# Self-heating with resistance feedback and its runaway current

A current heats a metal line, the heat raises its resistance, and at fixed current the higher resistance raises the heating again. The derivation below turns this loop into a formula for the temperature rise and for the current density at which the steady state is lost.

## Premises and conventions

1. The line is long and has a fixed cross-section $A$. Its temperature $T$ and current density $j>0$ are uniform, and no heat leaves through its ends.
2. The surroundings act as a heat sink at the fixed temperature $T_0$. The temperature rise is $\Delta T=T-T_0$.
3. The resistivity is linear in temperature,
$$\rho=\rho_0(1+\alpha\,\Delta T),\qquad \rho_0>0,\quad \alpha>0,$$
where $\rho_0$ and $\alpha$ both refer to $T_0$.
4. The heat flow out of the line, per unit length, is $\Delta T/R_{th}$. The constant $R_{th}$ is the thermal resistance times length, with the unit K m/W.
5. The current is held fixed, unless the text states otherwise.

## Step 1: the heat balance

A piece of line of length $\ell$ has the resistance $\rho\ell/A$ and carries the current $jA$. Its Joule heat per unit length is

$$\frac{(jA)^2}{\ell}\,\frac{\rho\ell}{A}=j^2\rho A .$$

In a steady state this equals the heat flow out:

$$j^2\rho_0(1+\alpha\Delta T)A=\frac{\Delta T}{R_{th}} .$$

Multiply by $R_{th}$ and define

$$a=\rho_0 A R_{th},\qquad u=\alpha a j^2 .$$

The balance becomes

$$\Delta T=a j^2(1+\alpha\Delta T)=aj^2+u\,\Delta T .$$

The term $aj^2$ is the rise that would follow if the resistivity stayed at $\rho_0$. The term $u\,\Delta T$ is the feedback, and the pure number $u$ measures its strength.

## Step 2: the steady temperature rise

Collect the terms in $\Delta T$:

$$(1-u)\,\Delta T=aj^2 .$$

For $u<1$ division gives

$$\boxed{\Delta T=\frac{aj^2}{1-\alpha a j^2}}$$

For $u=1$ the left side is zero while the right side is positive, so there is no solution. For $u>1$ the algebraic solution has $\Delta T<0$. Joule heating at positive resistivity requires heat to flow out of the line, hence $\Delta T>0$, so this solution is not a steady state of the line.

A steady state therefore exists if and only if $u<1$, which means

$$\boxed{j<j_{run}=\frac{1}{\sqrt{\alpha a}}=\frac{1}{\sqrt{\alpha\rho_0AR_{th}}}}$$

## Step 3: what happens in time

Let the line and its surroundings store heat as a single constant heat capacity $C'$ per unit length, at the temperature of the line. The stored heat grows at the rate of heat input minus heat output. With $\tau=R_{th}C'$,

$$\tau\frac{d\Delta T}{dt}=aj^2-(1-u)\,\Delta T .$$

Switch on the current at $t=0$ with $\Delta T=0$. The solution of this linear equation is

$$\Delta T(t)=\frac{aj^2}{1-u}\left[1-e^{-(1-u)t/\tau}\right]\qquad(u\neq1).$$

There are three cases:

- For $u<1$ the exponential decays, and $\Delta T$ approaches the steady value of Step 2. The time constant is $\tau/(1-u)$, which grows without bound as $u$ approaches 1.
- For $u=1$ the equation reduces to $\tau\,d\Delta T/dt=aj^2$, so $\Delta T=aj^2t/\tau$. The rise has no upper bound.
- For $u>1$ the exponent is positive, and $\Delta T$ grows exponentially.

The last two cases are the thermal runaway of the linear model.

## Step 4: from a permitted rise to a permitted current

Solve the heat balance for $j$ instead of $\Delta T$:

$$j=\sqrt{\frac{\Delta T}{a(1+\alpha\Delta T)}}=j_{run}\sqrt{\frac{\alpha\Delta T}{1+\alpha\Delta T}} .$$

The fraction under the last root increases with $\Delta T$ and tends to 1. A limit $\Delta T_{max}$ on the rise is thus met exactly when

$$j\le j_{max}=\sqrt{\frac{\Delta T_{max}}{a(1+\alpha\Delta T_{max})}} .$$

The sensitivity to current follows by differentiating the result of Step 2:

$$\frac{j}{\Delta T}\frac{d\Delta T}{dj}=2+\frac{2u}{1-u}=\frac{2}{1-u} .$$

Without feedback a small relative change in current gives twice that relative change in $\Delta T$. Feedback multiplies this factor by $1/(1-u)$.

## Step 5: the runaway current from a resistance reading

Insert the steady rise into the resistivity law:

$$\frac{\rho}{\rho_0}=1+\frac{u}{1-u}=\frac{1}{1-u} .$$

At fixed dimensions the line resistance $R$ is proportional to $\rho$. With $R_0$ the resistance at $T_0$, this gives $u=1-R_0/R$. Since $u=(j/j_{run})^2$,

$$j_{run}=\frac{j}{\sqrt{1-R_0/R}} .$$

One steady resistance reading at a known $j$, together with $R_0$, fixes the runaway current density of the model. Neither $\alpha$ nor $R_{th}$ has to be known separately.

## Step 6: changing the reference temperature

Suppose the resistivity data refer to another temperature $T_r$, with $\rho=\rho_r[1+\alpha_r(T-T_r)]$. Writing $T-T_r=(T_0-T_r)+\Delta T$ and comparing coefficients gives

$$\rho_0=\rho_r[1+\alpha_r(T_0-T_r)],\qquad \alpha=\frac{\alpha_r}{1+\alpha_r(T_0-T_r)} .$$

The product $\alpha\rho_0=\alpha_r\rho_r$ is the slope $d\rho/dT$, which does not depend on $T_0$. Hence $j_{run}$ does not depend on the ambient temperature either, as long as $R_{th}$ is the same. The rise $\Delta T$ at a given $j<j_{run}$ does depend on it, because $aj^2$ contains $\rho_0$.

## Step 7: why the fixed current matters

Now hold the electric field $E$ along the line fixed, as a fixed voltage across a fixed length does. Then $j=E/\rho$, and the heat per unit length is $AE^2/\rho$. With $y=\alpha\Delta T$ the steady balance reads

$$y(1+y)=g,\qquad g=\frac{\alpha aE^2}{\rho_0^2} .$$

For every $E>0$ it has the positive root

$$y=\frac{-1+\sqrt{1+4g}}{2} .$$

A higher resistance now lowers the heating, so this drive has a steady state at every field. The current density still obeys Step 4, $(j/j_{run})^2=y/(1+y)<1$: as the field rises, $j$ approaches $j_{run}$ from below. The runaway thus belongs to the linear line under fixed current.

## Numerical illustration: a model metal line in a low-k dielectric at 105 °C

The line is 100 nm wide and 200 nm high, and lies above a heat sink at 105 °C. Between them is a dielectric of thickness $d$ = 1000 nm with an assumed thermal conductivity $k$ = 0.3 W/(m K). The metal has an assumed resistivity $\rho_0$ = 3 × 10⁻⁸ Ω m and an assumed coefficient $\alpha$ = 0.003 K⁻¹, both at the sink temperature.

Let the heat flow straight down through a dielectric strip as wide as the line, with no flow from the top and sides. Fourier's law gives the flow $kw\,\Delta T/d$ per unit length, where $w$ is the line width. Therefore

$$R_{th}=\frac{d}{kw},\qquad a=\rho_0AR_{th}=\frac{\rho_0\,t_m\,d}{k},$$

where $t_m$ is the line height and $A=wt_m$. The width cancels in $a$. The values are $R_{th}$ = 33.3 K m/W and $a$ = 2.00 × 10⁻²⁰ K m⁴/A².

For a current density of 5 × 10¹⁰ A/m² the steps give:

| Quantity | Value |
|---|---|
| Rise without feedback, $aj^2$ | 50 K |
| Feedback strength, $u$ | 0.150 |
| Rise with feedback, $\Delta T$ | 58.8 K |
| Line temperature | 163.8 °C |
| Resistance ratio, $R/R_0$ | 1.18 |
| Runaway current density, $j_{run}$ | 1.29 × 10¹¹ A/m² |
| Runaway current, $j_{run}A$ | 2.58 mA |

If the rise may not exceed 5 K, Step 4 permits at most $j_{max}$ = 1.57 × 10¹⁰ A/m². These numbers belong to the model line with its assumed parameters.

The two curves nearly coincide at small rises, but with feedback the current density bends over and stays below $j_{run}$, while without feedback it crosses that value. Plotted is the current density that produces a given steady rise $\Delta T$, on logarithmic axes, with $a$ = 2.00 × 10⁻²⁰ K m⁴/A² and $\alpha$ = 0.003 K⁻¹ held fixed.

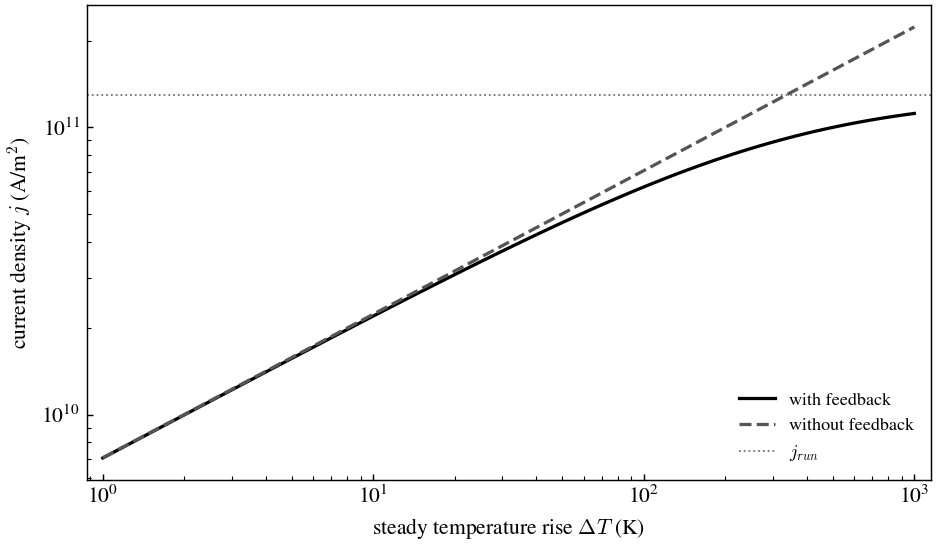

